# Frozen-in iron in a slowly cooled silicon ingot: limits and scaling

## Problem

A cast silicon ingot contains iron at a total concentration $N$. The dissolved concentration $C$ relaxes toward the solubility $C_{\rm eq}$ by exchange with precipitates at fixed sinks:

$$\frac{dC}{dt}=-k\,(C-C_{\rm eq}),\qquad k=k_0e^{-E_m\beta},\qquad C_{\rm eq}=C_0e^{-H_s\beta},\qquad \beta=\frac{1}{k_BT}.\tag{1}$$

The premises are these.

- The migration energy $E_m$, the enthalpy of solution $H_s$ and the prefactors are positive constants, and $N<C_0$.
- The rate constant is $k=D/\ell^2$, with diffusivity $D=D_0e^{-E_m\beta}$ and a constant sink length $\ell$, so that $k_0=D_0/\ell^2$.
- The temperature is uniform, and $\beta$ rises at the constant rate $b=d\beta/dt$.
- All iron stays dissolved down to the temperature $T_i$ at which $C_{\rm eq}=N$. Equation (1) holds from that moment, $t=0$, so the start is in equilibrium: $C(0)=N=C_{\rm eq}(T_i)$.

Find the residue $C_\infty=C(t\to\infty)$, its limiting forms with their leading corrections, and the crossovers between them. Then find how the residue changes if $T$ falls linearly in time.

For the numbers, use a model of iron in silicon with the assumed parameters $E_m$ = 0.7 eV, $H_s$ = 2.8 eV, $D_0$ = 10⁻³ cm²/s, $C_0$ = 5 × 10²⁵ cm⁻³ and $\ell$ = 0.3 mm. The given conditions are $N$ = 10¹⁴ cm⁻³ and $b$ = 2 × 10⁻⁴ eV⁻¹ s⁻¹. All numerical results belong to this model.

## 1. Dimensional analysis

The seven quantities $C_\infty$, $N$, $C_0$, $E_m$, $H_s$, $k_0$ and $b$ involve three independent dimensions: concentration, energy and time. By the Buckingham theorem they form four dimensionless groups, which we choose as

$$\frac{C_\infty}{N},\qquad \frac{N}{C_0},\qquad s=\frac{H_s}{E_m},\qquad \Lambda=\frac{k_0}{E_mb}.$$

The rate constant falls by a factor $e$ in the time $1/(E_mb)$. The ratio of this time to the relaxation time $1/k$ is

$$u=\frac{k}{E_mb}=\Lambda e^{-E_m\beta}.$$

Since $du/dt=-k$ and $u\to0$ at late times, $u=\int_t^\infty k\,dt'$ counts the relaxation times that remain.

Define the freezing temperature $T_f$ by $u=1$, that is, by $k(T_f)=E_mb$. For $\Lambda>1$,

$$k_BT_f=\frac{E_m}{\ln\Lambda},\qquad C_f\equiv C_{\rm eq}(T_f)=C_0\Lambda^{-s}.\tag{2}$$

The solubility is then $C_{\rm eq}=C_fu^s$, and Eq. (1) becomes

$$\frac{dC}{du}=C-C_fu^s,\qquad C(u_i)=N,\qquad u_i=\Lambda\left(\frac{N}{C_0}\right)^{1/s}=\left(\frac{N}{C_f}\right)^{1/s}.\tag{3}$$

After division by $N$ the source term is $(u/u_i)^s$. The groups $\Lambda$ and $N/C_0$ therefore enter $C_\infty/N$ through the single combination $u_i$, and the problem has two control parameters, $s$ and $u_i$.

**Numbers.** The model has $s$ = 4, $k_0$ = 1.11 s⁻¹ and $\Lambda$ = 7940. Precipitation starts at $T_i$ = 1206 K with $u_i$ = 9.44. The freezing temperature is $T_f$ = 905 K, where $C_f$ = 1.26 × 10¹⁰ cm⁻³.

## 2. The residue

The excess $\Delta=C-C_{\rm eq}$ obeys $d\Delta/du=\Delta-sC_fu^{s-1}$ with $\Delta(u_i)=0$. The integrating factor $e^{-u}$ gives

$$C(u)=C_fu^s+sC_f\,e^{u}\int_u^{u_i}v^{s-1}e^{-v}\,dv.\tag{4}$$

The excess is positive for $u<u_i$, so by Eq. (1) the concentration falls monotonically in time.

Write $\gamma(s,u)=\int_0^uv^{s-1}e^{-v}dv$ and $\Gamma(s,u)=\Gamma(s)-\gamma(s,u)$ for the incomplete gamma functions. Letting $u\to0$ in Eq. (4) gives

$$C_\infty=sC_f\,\gamma(s,u_i)=N\,s\,u_i^{-s}\,\gamma(s,u_i).\tag{5}$$

For $u_i\to\infty$ at fixed $s$, the product $s\gamma(s,u_i)$ tends to $\Gamma(1+s)$. The residue then takes its slow-cooling form

$$\boxed{C_{\rm sl}=C_{\rm eq}(T_f)\,\Gamma\!\left(1+\frac{H_s}{E_m}\right)=C_0\,\Gamma(1+s)\left(\frac{E_mb\,\ell^2}{D_0}\right)^{s}}\tag{6}$$

This is independent of $N$ and scales as $b^{H_s/E_m}$ and as $\ell^{2H_s/E_m}$. The freezing temperature responds logarithmically, with $d\ln T_f/d\ln b=1/\ln\Lambda$ from Eq. (2).

**Numbers.** With $\Gamma(1+s)$ = 24, Eq. (6) gives $C_{\rm sl}$ = 3.02 × 10¹¹ cm⁻³. Equation (5) gives $C_\infty$ = 2.98 × 10¹¹ cm⁻³, a fraction 0.00298 of the iron. Halving $b$ lowers $T_f$ to 840 K and divides $C_{\rm sl}$ by 16. Halving $\ell$ divides $C_{\rm sl}$ by 256.

## 3. Large and small $u_i$

Because $u_i\propto N^{1/s}/(b\,\ell^2)$, large $u_i$ means slow cooling, closely spaced sinks or much iron. Small $u_i$ means fast cooling, widely spaced sinks or little iron.

### Slow cooling

Repeated integration by parts gives, for large $u$ at fixed $s$,

$$\Gamma(s,u)=u^{s-1}e^{-u}\left[1+\frac{s-1}{u}+O(u^{-2})\right].\tag{7}$$

Dividing Eq. (5) by Eq. (6) then yields

$$\frac{C_\infty}{C_{\rm sl}}=1-\frac{\Gamma(s,u_i)}{\Gamma(s)}=1-\frac{u_i^{s-1}e^{-u_i}}{\Gamma(s)}\left[1+\frac{s-1}{u_i}+O(u_i^{-2})\right].\tag{8}$$

The memory of the start thus decays exponentially in $u_i$. In the model the deficit $1-C_\infty/C_{\rm sl}$ is 0.0155, and the two terms written in the bracket give 0.0147.

The deficit is the weight beyond $u_i$ of the distribution $v^{s-1}e^{-v}/\Gamma(s)$, whose mean and variance both equal $s$. By Chebyshev's inequality it is at most $s/(u_i-s)^2$ for $u_i>s$. A sufficient condition for Eq. (6) is therefore $u_i-s\gg\sqrt{s}$.

### Fast cooling

Expanding $e^{-v}$ in $\gamma(s,u_i)$ and integrating term by term gives

$$\frac{C_\infty}{N}=1-\frac{s}{s+1}\,u_i+\frac{s}{2(s+2)}\,u_i^2+O(u_i^3).\tag{9}$$

To leading order all the iron is quenched in solution, and the precipitated fraction falls as $1/b$.

### Crossover

Replacing $e^{-v}$ by 1 in Eq. (5) shows that $C_\infty<N$. Extending the integral to infinity shows that $C_\infty<C_{\rm sl}$. Both asymptotes are thus upper bounds. They meet where $C_fu_i^s=C_f\Gamma(1+s)$, that is, at $u_i=u_\times$ with

$$u_\times=\Gamma(1+s)^{1/s}.\tag{10}$$

Varying one parameter at a time from the given conditions places the crossover at

$$b_\times=b\,\frac{u_i}{u_\times},\qquad \ell_\times=\ell\sqrt{\frac{u_i}{u_\times}},\qquad N_\times=C_{\rm sl}.$$

The model has $u_\times$ = 2.21, which is below $u_i$, so the ingot lies on the slow side. The crossover is reached at $b_\times$ = 8.53 × 10⁻⁴ eV⁻¹ s⁻¹ or at $\ell_\times$ = 0.619 mm. There the residue is the fraction $\gamma(s,u_\times)/\Gamma(s)$ = 0.183 of either asymptote.

The full residue $C_\infty$ is compared with its two asymptotes, $C_{\rm sl}$ and $N$, as $b$ varies at fixed $N$ = 10¹⁴ cm⁻³, $\ell$ = 0.3 mm and $s$ = 4. It follows $C_{\rm sl}\propto b^s$ for slow cooling, where the given ingot lies, and levels off toward $N$ for fast cooling. It stays below both bounds and falls short of the lower one by the largest factor where they cross, at $b_\times$.

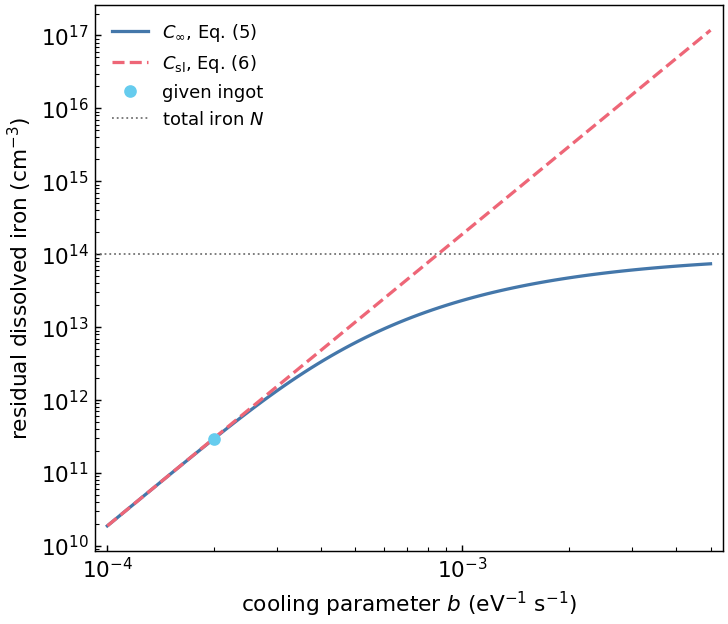

The local scaling exponents follow by logarithmic differentiation of Eq. (5):

$$n\equiv\frac{\partial\ln C_\infty}{\partial\ln b}=s-\frac{u_i^se^{-u_i}}{\gamma(s,u_i)},\qquad \frac{\partial\ln C_\infty}{\partial\ln\ell}=2n,\qquad \frac{\partial\ln C_\infty}{\partial\ln N}=1-\frac ns.\tag{11}$$

The exponent $n$ tends to $s$ for slow cooling and to zero, as $su_i/(s+1)$, for fast cooling. The residue gains sensitivity to the iron content as it loses sensitivity to the cooling rate.

The table evaluates Eqs. (5) and (11) at fixed $N$ and $\ell$. Its second row is the given ingot and its third is the crossover.

| $b$ (eV⁻¹ s⁻¹) | $u_i$ | $C_\infty$ (cm⁻³) | $C_\infty/C_{\rm sl}$ | $n$ |
|---|---|---|---|---|
| 2.00 × 10⁻⁵ | 94.4 | 3.02 × 10⁷ | 1 | 4 |
| 2 × 10⁻⁴ | 9.44 | 2.98 × 10¹¹ | 0.984 | 3.89 |
| 8.53 × 10⁻⁴ | 2.21 | 1.83 × 10¹³ | 0.183 | 1.61 |
| 0.00200 | 0.944 | 4.76 × 10¹³ | 0.0157 | 0.729 |
| 0.0200 | 0.0944 | 9.27 × 10¹³ | 3.07 × 10⁻⁶ | 0.0753 |

## 4. Small and large $s$

In the slow-cooling limit the ratio $C_{\rm sl}/C_f=\Gamma(1+s)$ depends on $s$ alone.

**Small $s$.** The solubility changes little while the rate constant collapses. Let $\psi=d\ln\Gamma(z)/dz$ be the digamma function and $\gamma_E$ Euler's constant. With $\psi(1)=-\gamma_E$ and $\psi'(1)=\pi^2/6$, Taylor expansion gives

$$\ln\frac{C_{\rm sl}}{C_f}=-\gamma_Es+\frac{\pi^2}{12}s^2+O(s^3),\qquad \ln u_\times=-\gamma_E+\frac{\pi^2}{12}s+O(s^2).$$

The residue approaches $C_f$ from below, and $u_\times$ tends to $e^{-\gamma_E}$ = 0.561.

**Large $s$.** The integrand of $\Gamma(1+s)=\int_0^\infty v^se^{-v}dv$ peaks at $v=s$, which corresponds to a temperature above $T_f$. Stirling's series gives

$$\frac{C_{\rm sl}}{C_f}=\sqrt{2\pi s}\left(\frac se\right)^s\left[1+\frac1{12s}+O(s^{-2})\right],\qquad \ln u_\times=\ln s-1+\frac{\ln(2\pi s)}{2s}+O(s^{-2}).$$

The crossover moves out as $u_\times\sim s/e$. For the model the leading term of $C_{\rm sl}/C_f$ is 23.51 and the corrected value is 23.996, against $\Gamma(1+s)$ = 24.000.

**Crossover.** The function $\ln\Gamma(1+s)$ is strictly convex and vanishes at $s=0$ and $s=1$. Hence $C_{\rm sl}<C_f$ for $H_s<E_m$, and $C_{\rm sl}>C_f$ for $H_s>E_m$.

Define an apparent temperature $T_*$ by $C_{\rm eq}(T_*)=C_{\rm sl}$. This condition means $u=u_\times$, so for $\Lambda>u_\times$

$$k_BT_*=\frac{E_m}{\ln(\Lambda/u_\times)}.$$

The crossover of Eq. (10) is therefore the condition $T_i=T_*$. The model has $T_*$ = 992 K, which lies 88 K above $T_f$.

## 5. Early and late stages of the cooling

**Large $u$.** Let $u_i\to\infty$ in Eq. (4) and use Eq. (7):

$$\frac{C}{C_{\rm eq}}=1+\frac su+\frac{s(s-1)}{u^2}+O(u^{-3}).$$

The leading supersaturation is $s/u=H_sb/k$, the relaxation time divided by the time in which the solubility falls by a factor $e$. This term reaches 1 at $u=s$, which for $\Lambda>s$ defines a lag temperature by $k_BT_{\rm lag}=E_m/\ln(\Lambda/s)$.

**Small $u$.** Equation (4) can be written as $C=C_fu^s+e^u[C_\infty-sC_f\gamma(s,u)]$. The series used in Eq. (9) gives $se^u\gamma(s,u)=u^s[1+u/(s+1)+O(u^2)]$. The terms in $u^s$ cancel, leaving

$$C=C_\infty e^u-\frac{C_f\,u^{s+1}}{s+1}+O(u^{s+2}).$$

To leading order $C/C_\infty-1=u$.

**Numbers.** The model has $T_{\rm lag}$ = 1070 K, where Eq. (4) with the finite $u_i$ gives $C/C_{\rm eq}$ = 3.14. At $T_f$ it gives $C/C_{\rm eq}$ = 64.0 and $C/C_\infty$ = 2.71. At 300 K the relative distance from the residue is $u$ = 1.4 × 10⁻⁸.

## 6. Temperature falling linearly in time

Now let $dT/dt=-r$ from the same $T_i$ down to $T=0$, so that $d\beta/dt=r/(k_BT^2)$. Choose $r=bk_BT_f^2$, which makes $d\beta/dt=b$ at $T_f$ and preserves $T_f$ and $C_f$. Introduce

$$\varepsilon=\frac{k_BT_f}{E_m}=\frac1{\ln\Lambda},\qquad x=E_m\beta-\frac1\varepsilon.$$

Then $T=T_f/(1+\varepsilon x)$, $dx/dt=E_mb\,(1+\varepsilon x)^2$ and $k=E_mb\,e^{-x}$. The number of relaxation times that remain becomes

$$\theta=\int_x^\infty\frac{e^{-y}\,dy}{(1+\varepsilon y)^2}=\frac{e^{1/\varepsilon}E_2(w)}{\varepsilon^2w},\qquad w=\frac1\varepsilon+x,$$

where $E_2(w)=\int_1^\infty z^{-2}e^{-wz}dz$.

The excess obeys $d\Delta/dt=-k\Delta-dC_{\rm eq}/dt$, so each decrement of the solubility survives to the end with the factor $e^{-\theta}$. With $v=e^{-x}$ and $C_{\rm eq}=C_fv^s$, the residue is

$$C_{\rm lin}=sC_f\int_0^{u_i}v^{s-1}e^{-\theta}\,dv.\tag{12}$$

To first order in $\varepsilon$, $(1+\varepsilon y)^{-2}=1-2\varepsilon y$, which gives

$$\theta=v\,[1-2\varepsilon(1-\ln v)],\qquad e^{-\theta}=e^{-v}\,[1+2\varepsilon v(1-\ln v)].$$

Insert this in Eq. (12), let $u_i\to\infty$ in each order, and use $\int_0^\infty v^se^{-v}\ln v\,dv=\Gamma(1+s)\,\psi(1+s)$. The result is

$$\ln\frac{C_{\rm lin}}{C_{\rm sl}}=2\varepsilon s\,[1-\psi(1+s)]+O(\varepsilon^2).\tag{13}$$

The first-order term tends to $2\varepsilon s(1+\gamma_E)$ for small $s$ and behaves as $-2\varepsilon s(\ln s-1)$ for large $s$. It changes sign where $\psi(1+s)=1$, at $s$ = 2.20. For large $s$ this term is small when $\varepsilon s\ln s\ll1$, a stronger condition than $\varepsilon\ll1$.

**Numbers.** The matching cooling rate is $r$ = 0.0141 K/s, and $\varepsilon$ = 0.111. The first-order term of Eq. (13) is −0.451, which corresponds to $C_{\rm lin}/C_{\rm sl}$ = 0.637. Quadrature of Eq. (12) with the finite $u_i$ gives the ratio 0.657. The linearly cooled model ingot therefore retains 1.99 × 10¹¹ cm⁻³ of dissolved iron, less than the 2.98 × 10¹¹ cm⁻³ left at constant $b$.